\section*{Permutation-inversion weights for tunnelling molecules}

The internal partition function of a gas molecule is a sum of Boltzmann factors, each multiplied by the number of allowed states in its level. We derive this number, the statistical weight, for a molecule that tunnels between equivalent structures. We then show that tunnelling divides the weight among the split levels without changing its total, and apply the result to a model of the process gas disilane.

\subsection*{Premises and notation}

\begin{enumerate}
\item The molecule is isolated and free of external fields, and its centre-of-mass motion is removed. Its Hamiltonian $\hat H$ contains no nuclear spin. A state is then a sum of products of a rovibronic (rotational, vibrational and electronic) function and a nuclear spin function, and the rovibronic factor sets the energy.

\item $\hat H$ commutes with every permutation $P$ of identical nuclei. It also commutes with the inversion $E^*$, which reverses the spatial coordinates of all particles and leaves spins unchanged. The products $P^*=PE^*$ are called starred operations. All $P$ and $P^*$ together form the complete group $G_{\mathrm c}$, with identity $\mathrm{id}$.

\item By the spin-statistics theorem, an allowed state changes sign when two identical nuclei of half-integer spin are exchanged, and keeps its sign for integer spin. Both parities, $E^*=+1$ and $E^*=-1$, are allowed.

\item Once the nuclei are numbered, the equilibrium structure occurs in several \emph{versions}, which $G_{\mathrm c}$ turns into one another but which no rotation can superimpose. Functions localised in different versions are taken as orthogonal. We keep the tunnelling matrix elements between selected versions and set the others to zero, in a way that respects $G_{\mathrm c}$.
\end{enumerate}

The operations that map one set of connected versions onto itself form the \emph{molecular symmetry group} $G$. Those that map a single version onto itself form its subgroup $G_0$, the group of the rigid molecule. With $|G|$ the number of elements of $G$, the set contains
\begin{equation}
M=\frac{|G|}{|G_0|}
\label{eq:M}
\end{equation}
versions, because each version is reached from the first by $|G_0|$ operations.

We use two theorems on finite groups. A representation assigns a matrix to each operation $R$, and its character $\chi(R)$ is the trace of that matrix. Irreducible representations are called species. By the orthogonality theorem, a species $\Gamma$ occurs $\langle\chi_\Gamma,\chi\rangle_G$ times in a representation of character $\chi$, where
\begin{equation}
\langle\varphi,\chi\rangle_G=\frac{1}{|G|}\sum_{R\in G}\overline{\varphi(R)}\,\chi(R)
\label{eq:inner}
\end{equation}
and the bar denotes complex conjugation.

Next, let a set of functions have character $\chi$ under a subgroup $G'$, and let $G$ copy it into $|G|/|G'|$ independent sets. The copies together carry the \emph{induced} representation, of character $\mathrm{Ind}\,\chi$. Frobenius reciprocity states that, for any character $\varphi$ of $G$,
\begin{equation}
\langle\varphi,\mathrm{Ind}\,\chi\rangle_G=\langle\varphi,\chi\rangle_{G'} .
\label{eq:frob}
\end{equation}
It holds for any finite group and any of its subgroups.

\subsection*{Step 1: the sign and the spin character}

Write $P$ as a product of disjoint cycles, counting each unmoved nucleus as a cycle of length one. The cycle $(123)$ sends 1 to 2, 2 to 3 and 3 to 1, and in a product the right-hand factor acts first. A cycle $c$ of $\ell_c$ nuclei with spin $I_c$ is a product of $\ell_c-1$ exchanges. Premise 3 therefore requires $P\Psi=s(P)\Psi$ of an allowed state $\Psi$, with
\begin{equation}
s(P)=\prod_c(-1)^{2I_c(\ell_c-1)} .
\label{eq:sign}
\end{equation}

As a basis for the spin functions take the products $|m_1m_2\ldots\rangle$, where $m_k$ is the spin projection of nucleus $k$. A permutation leaves such a product unchanged if $m$ is constant along every cycle, and turns it into another basis function otherwise. The trace counts the unchanged products, and each cycle offers $2I_c+1$ choices. Since $E^*$ does not act on spin,
\begin{equation}
\chi_{\mathrm{ns}}(P)=\chi_{\mathrm{ns}}(P^*)=\prod_c(2I_c+1).
\label{eq:spin}
\end{equation}
There is one factor per cycle. For the identity every nucleus is its own cycle, and the product is the total number of spin functions, $N_{\mathrm s}$.

\subsection*{Step 2: the character of the allowed species}

An allowed state of definite parity belongs to one of two one-dimensional species of $G_{\mathrm c}$, with characters
\begin{equation}
\chi_\pm(P)=s(P),\qquad \chi_\pm(P^*)=\pm s(P).
\end{equation}
Let the rovibronic functions of one energy have character $\chi_V$ under $G_{\mathrm c}$. Their products with the spin functions have character $\chi_V\chi_{\mathrm{ns}}$. By Eq.~\eqref{eq:inner}, the number of allowed states of both parities is
\begin{equation}
w=\langle\chi_++\chi_-,\chi_V\chi_{\mathrm{ns}}\rangle_{G_{\mathrm c}}
=\langle\chi_w,\chi_V\rangle_{G_{\mathrm c}},
\qquad \chi_w=(\chi_++\chi_-)\chi_{\mathrm{ns}} .
\label{eq:count}
\end{equation}
The second equality holds because $\chi_{\mathrm{ns}}$ is real. The two parities add for a permutation and cancel for a starred operation, so
\begin{equation}
\chi_w(P)=2\,s(P)\prod_c(2I_c+1),\qquad \chi_w(P^*)=0 .
\label{eq:chiw}
\end{equation}
This is the character of the allowed rovibronic representation.

\subsection*{Step 3: weights in the molecular symmetry group}

Consider a level of species $\Gamma$ of $G$, located in one set of connected versions. By premises 2 and 4, every other set holds a copy of it at the same energy. Hence $\chi_V$ is the character induced from $\chi_\Gamma$, and Eq.~\eqref{eq:frob} reduces the count in Eq.~\eqref{eq:count} from $G_{\mathrm c}$ to $G$:
\begin{equation}
w(\Gamma)=\langle\chi_w,\chi_\Gamma\rangle_G
=\frac{2}{|G|}\sum_{P\in G}s(P)\,\chi_\Gamma(P)\prod_c(2I_c+1).
\label{eq:weight}
\end{equation}
The sum runs over the unstarred operations. The weight counts the allowed states of the whole level, so it is not multiplied again by the dimension $d_\Gamma$ of the species. It refers to one space-fixed projection of the rovibronic angular momentum $J$, and sums over levels include all $2J+1$ projections.

Equation~\eqref{eq:weight} also says that $\Gamma$ occurs $w(\Gamma)$ times in $\chi_w$. Comparing dimensions gives a check:
\begin{equation}
\sum_\Gamma d_\Gamma\,w(\Gamma)=\chi_w(\mathrm{id})=2N_{\mathrm s}.
\label{eq:dim}
\end{equation}
With all tunnelling switched off, $G$ becomes $G_0$. A rigid level of species $\gamma$ therefore has the weight $w_0(\gamma)=\langle\chi_w,\chi_\gamma\rangle_{G_0}$.

\subsection*{Step 4: the sum over a tunnelling multiplet}

A rigid level of species $\gamma$ has $M$ copies in the connected versions. Tunnelling mixes them into a multiplet of levels, which together carry the character $\mathrm{Ind}\,\chi_\gamma$ of $G$. By Eq.~\eqref{eq:frob},
\begin{equation}
\mathrm{Ind}\,\chi_\gamma=\sum_\Gamma n_\Gamma\chi_\Gamma,\qquad
n_\Gamma=\langle\chi_\Gamma,\chi_\gamma\rangle_{G_0}.
\label{eq:corr}
\end{equation}
This is the correlation rule: $\Gamma$ occurs in the multiplet as often as $\gamma$ occurs in $\Gamma$ restricted to $G_0$. We now add the weights of the components and use reciprocity once more:
\begin{equation}
\sum_\Gamma n_\Gamma\,w(\Gamma)
=\langle\chi_w,\mathrm{Ind}\,\chi_\gamma\rangle_G
=\langle\chi_w,\chi_\gamma\rangle_{G_0}
=w_0(\gamma).
\label{eq:sumrule}
\end{equation}
The weights of a tunnelling multiplet add up to the weight of the rigid level, whatever the size of the splitting.

\subsection*{Step 5: the partition function}

Put $\beta=1/(k_{\mathrm B}T)$, with $T$ the temperature and $k_{\mathrm B}$ the Boltzmann constant. Let rigid level $i$ have energy $\varepsilon_i$, and let component $k$ of its multiplet be shifted by $\delta_{ik}$. The partition functions without and with tunnelling are
\begin{equation}
Q_0=\sum_i w_0(\gamma_i)\,e^{-\beta\varepsilon_i},\qquad
Q=\sum_i e^{-\beta\varepsilon_i}\sum_k w(\Gamma_{ik})\,e^{-\beta\delta_{ik}} .
\label{eq:Q}
\end{equation}
Suppose that $|\delta_{ik}|\le\Delta$ for all levels included. Each factor $e^{-\beta\delta_{ik}}$ then lies between $e^{-\beta\Delta}$ and $e^{\beta\Delta}$. No weight is negative, so Eq.~\eqref{eq:sumrule} gives
\begin{equation}
\left|\ln\frac{Q}{Q_0}\right|\le\beta\Delta,\qquad |F-F_0|\le\Delta ,
\label{eq:bound}
\end{equation}
where $F=-k_{\mathrm B}T\ln Q$ and $F_0=-k_{\mathrm B}T\ln Q_0$ are free energies per molecule. Thus $Q/Q_0$ tends to 1 as $\beta\Delta$ tends to zero.

To reach the classical limit, insert Eq.~\eqref{eq:weight} into $Q$. The sum of $\chi_\Gamma(P)$ times the Boltzmann factor over all levels is a trace over the rovibronic functions of the connected versions:
\begin{equation}
Q=\frac{1}{|G|}\sum_{P\in G}\chi_w(P)\,\mathrm{Tr}\bigl(P\,e^{-\beta\hat H}\bigr).
\label{eq:trace}
\end{equation}
Take a single nondegenerate electronic state and let the nuclei move classically. The operator $e^{-\beta\hat H}$ is then diagonal in the nuclear positions. No two nuclei coincide, so every permutation other than the identity changes the configuration, and its trace drops out.

The remaining trace is the phase-space integral for numbered nuclei. Divide its domain into $M$ cells, one per version, which $G$ maps onto each other. By premise 2 each cell contributes the same integral $z_0$, and Eq.~\eqref{eq:M} gives
\begin{equation}
Q_{\mathrm{cl}}=\frac{2N_{\mathrm s}}{|G|}\,Mz_0=\frac{2N_{\mathrm s}}{|G_0|}\,z_0 .
\label{eq:classical}
\end{equation}
The last expression is also the result with all tunnelling switched off, when $G=G_0$ and $M=1$. Connecting the versions therefore leaves the classical partition function unchanged. If $G_0$ contains starred operations, they make up half of it. Then $|G_0|=2\sigma$, where the symmetry number $\sigma$ counts its unstarred operations, and $Q_{\mathrm{cl}}=N_{\mathrm s}z_0/\sigma$.

\subsection*{The group $G_{36}$ for a model of disilane}

For $\mathrm{Si_2H_6}$ we assume an ethane-type frame: two threefold-symmetric $\mathrm{SiH_3}$ groups on a common axis, with three equivalent staggered minima connected by torsion. The assumed nuclear spins are $0.5$ for hydrogen and $0$ for silicon.

Hydrogens 1, 2, 3 are bound to silicon 7, and hydrogens 4, 5, 6 to silicon 8. Seen from one end, both triples are numbered in the same sense. In the reference version, 4 lies opposite 1 through the centre. Define
\begin{equation}
\begin{aligned}
r&=(123)(456), & p&=(14)(26)(35)(78),\\
v&=(123)(465), & q&=(14)(25)(36)(78)^* .
\end{aligned}
\end{equation}
Here $r$ acts as a threefold rotation about the axis and $p$ as a twofold rotation perpendicular to it, while $q$ leaves the reference configuration unchanged. These three generate $G_0$, whose 12 elements correspond to the point group $D_{3d}$ of the staggered frame. The operation $v$ turns the two ends by $2\pi/3$ in opposite senses and leads to another version. Thus $M=3$ and $|G|=36$.

Multiplying the cycles gives $prp=r^{-1}$ and $qvq=v^{-1}$, and shows that $r$ and $p$ both commute with $v$ and $q$. Hence $G=G_{36}$ is the direct product of two six-element groups, generated by $r,p$ and by $v,q$. Each has the characters of the permutation group of three objects:

\begin{center}
\begin{tabular}{lccc}
\hline
Species & $\mathrm{id}$ & $r$ or $v$ (2 elements) & $p$ or $q$ (3 elements)\\
\hline
$\mathrm A_1$ & $1$ & $1$ & $1$\\
$\mathrm A_2$ & $1$ & $1$ & $-1$\\
$\mathrm E$ & $2$ & $-1$ & $0$\\
\hline
\end{tabular}
\end{center}

We label a species of $G_{36}$ by a pair $(X,Y)$, with $X$ for the group of $r,p$ and $Y$ for that of $v,q$. Its character is the product $\chi_X\chi_Y$. The rigid species are $X_g$ and $X_u$, for $q=+1$ and $q=-1$. The eigenvalues of $q$ are $+1$ in $\mathrm A_1$, $-1$ in $\mathrm A_2$, and one of each in $\mathrm E$, so Eq.~\eqref{eq:corr} gives
\begin{equation}
X_g\to(X,\mathrm A_1)+(X,\mathrm E),\qquad
X_u\to(X,\mathrm A_2)+(X,\mathrm E).
\label{eq:split}
\end{equation}

The 18 unstarred operations fall into six classes, on each of which the characters are constant. Equation~\eqref{eq:chiw} gives a factor 2 for each hydrogen cycle and a factor 1 for each silicon cycle:

\begin{center}
\begin{tabular}{llccr}
\hline
Class & Cycles & Elements & $s$ & $\chi_w$\\
\hline
$\mathrm{id}$ & all of length one & 1 & $+1$ & $128$\\
$r$ & $(123)(456)$ & 2 & $+1$ & $8$\\
$p$ & $(14)(26)(35)(78)$ & 3 & $-1$ & $-16$\\
$v$ & $(123)(465)$ & 2 & $+1$ & $8$\\
$rv$ & $(132)$ & 4 & $+1$ & $32$\\
$pv$ & $(1 6 3 4 2 5)(78)$ & 6 & $-1$ & $-4$\\
\hline
\end{tabular}
\end{center}

Collect the terms of Eq.~\eqref{eq:weight} without and with $v$:
\begin{equation}
\begin{aligned}
a_X&=\chi_w(\mathrm{id})\chi_X(\mathrm{id})+2\chi_w(r)\chi_X(r)+3\chi_w(p)\chi_X(p),\\
b_X&=\chi_w(v)\chi_X(\mathrm{id})+2\chi_w(rv)\chi_X(r)+3\chi_w(pv)\chi_X(p).
\end{aligned}
\end{equation}
Then $w(X,Y)=[a_X\chi_Y(\mathrm{id})+2b_X\chi_Y(v)]/36$. With $\mathrm A$ standing for either $\mathrm A_1$ or $\mathrm A_2$,
\begin{equation}
w(X,\mathrm A)=\frac{a_X+2b_X}{36},\qquad
w(X,\mathrm E)=\frac{2a_X-2b_X}{36},\qquad
w_0(X_{g,u})=\frac{a_X}{12}.
\label{eq:g36}
\end{equation}
The term $b_X$ cancels in the sum of the first two weights, which leaves the third, as Eq.~\eqref{eq:sumrule} requires.

\subsection*{Numerical illustration}

For the assumed spins, Eq.~\eqref{eq:g36} gives:

\begin{center}
\begin{tabular}{lrrccc}
\hline
$X$ & $a_X$ & $b_X$ & $w(X,\mathrm A)$ & $w(X,\mathrm E)$ & $w_0(X_{g,u})$\\
\hline
$\mathrm A_1$ & $96$ & $60$ & $6$ & $2$ & $8$\\
$\mathrm A_2$ & $192$ & $84$ & $10$ & $6$ & $16$\\
$\mathrm E$ & $240$ & $-48$ & $4$ & $16$ & $20$\\
\hline
\end{tabular}
\end{center}

The sum in Eq.~\eqref{eq:dim} over the nine species is $128$, twice $N_{\mathrm s}=64$.

We keep one totally symmetric vibrational and electronic state and give it the energies of a rigid symmetric top,
\begin{equation}
\varepsilon_{JK}=BJ(J+1)+(A-B)K^2,\qquad |K|\le J,
\end{equation}
where $\hbar K$ is the angular momentum about the axis. The assumed constants are $A=0.18$~meV and $B=0.02$~meV.

The operation $r$ multiplies a rotational function by $e^{\pm2\pi iK/3}$, and $q$ leaves it unchanged. The operation $p$ exchanges $K$ and $-K$, and for $K=0$ gives the factor $(-1)^J$. Hence $K=0$ has species $\mathrm A_{1g}$ for even $J$ and $\mathrm A_{2g}$ for odd $J$. A pair $\pm K$ spans $\mathrm A_{1g}+\mathrm A_{2g}$ if $K$ is a nonzero multiple of 3, and $\mathrm E_g$ otherwise.

Neighbouring minima are reached by turning the two ends through $(-\pi/3,\pi/3)$ or the reverse. We couple them by a matrix element $-t$, with an assumed $t=0.0005$~meV. The turn $(2\pi/3,-2\pi/3)$ produced by $v$ equals such a step followed by a rotation of the whole molecule through $\pi$, which contributes $(-1)^K$. The tunnelling Hamiltonian is therefore
\begin{equation}
\hat H_t=-t\,(-1)^K\,(v+v^{-1}).
\end{equation}
Since $v+v^{-1}$ equals 2 for $Y=\mathrm A$ and $2\cos(2\pi/3)=-1$ for $Y=\mathrm E$, the shifts are
\begin{equation}
\delta_{\mathrm A}=-2t(-1)^K,\qquad \delta_{\mathrm E}=t(-1)^K,
\end{equation}
and $\Delta=2t$. Equation~\eqref{eq:Q} becomes
\begin{equation}
Q=\sum_{K\ge0}\sum_{J\ge K}(2J+1)\,e^{-\beta\varepsilon_{JK}}
\sum_X\Bigl[w(X,\mathrm A)\,e^{-\beta\delta_{\mathrm A}}+w(X,\mathrm E)\,e^{-\beta\delta_{\mathrm E}}\Bigr],
\label{eq:model}
\end{equation}
where $X$ runs over the rigid species just found for $J$ and $K$. Replacing the bracket by $w_0(X_g)$ gives $Q_0$.

For classical rotation $J$ and $K$ are continuous, and $2J+1$ and $J(J+1)$ become $2J$ and $J^2$:
\begin{equation}
z_0=\int_{-\infty}^{\infty}\!dK\,e^{-\beta(A-B)K^2}\int_{|K|}^{\infty}2J\,e^{-\beta BJ^2}\,dJ
=\int_{-\infty}^{\infty}\frac{e^{-\beta AK^2}}{\beta B}\,dK
=\frac{1}{\beta B}\sqrt{\frac{\pi}{\beta A}} .
\end{equation}
Equation~\eqref{eq:classical} then reads $Q_{\mathrm{cl}}=N_{\mathrm s}(3z_0)/18=N_{\mathrm s}z_0/6$. Three wells go with the divisor 18, and one well with the divisor 6.

At $T=10$~K, with the sums carried to $K=12$ and $J=K+40$, the model gives
\begin{equation}
Q=1797.29,\qquad Q_0=1797.01,\qquad Q_{\mathrm{cl}}=1782.37.
\end{equation}
The rigid sum lies $0.82$\,\% above the classical value. Tunnelling changes $\ln Q$ by $156$ parts per million, within the bound $\beta\Delta$ of $1160$ parts per million from Eq.~\eqref{eq:bound}. The molar free energy of the model changes by $-0.013$~J/mol. At any temperature the size of this change is at most $0.0965$~J/mol, and at $300$~K the bound on the change of $\ln Q$ is $39$ parts per million.

The tunnelling correction $\ln(Q/Q_0)$ stays below its bound $\beta\Delta$ at every temperature in the figure, which is drawn for $t=0.0005$~meV, $A=0.18$~meV and $B=0.02$~meV. It runs nearly parallel to the bound while only $K=0$ is populated, and falls away faster once levels of higher $K$, whose shifts alternate in sign, contribute. The difference between the rigid and classical results, $\ln(Q_0/Q_{\mathrm{cl}})$, is much larger than the tunnelling correction over the whole range shown.

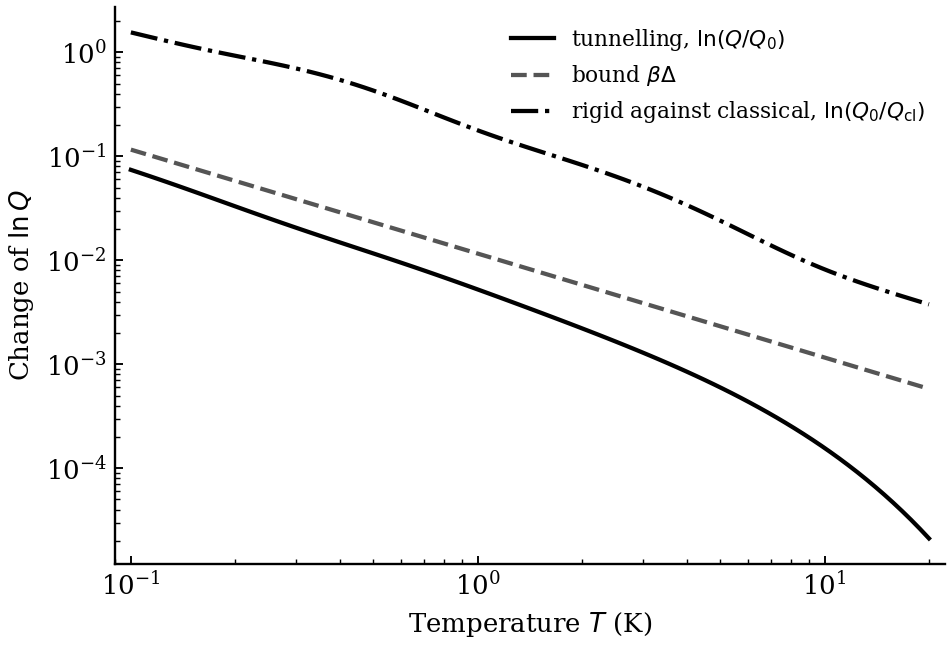

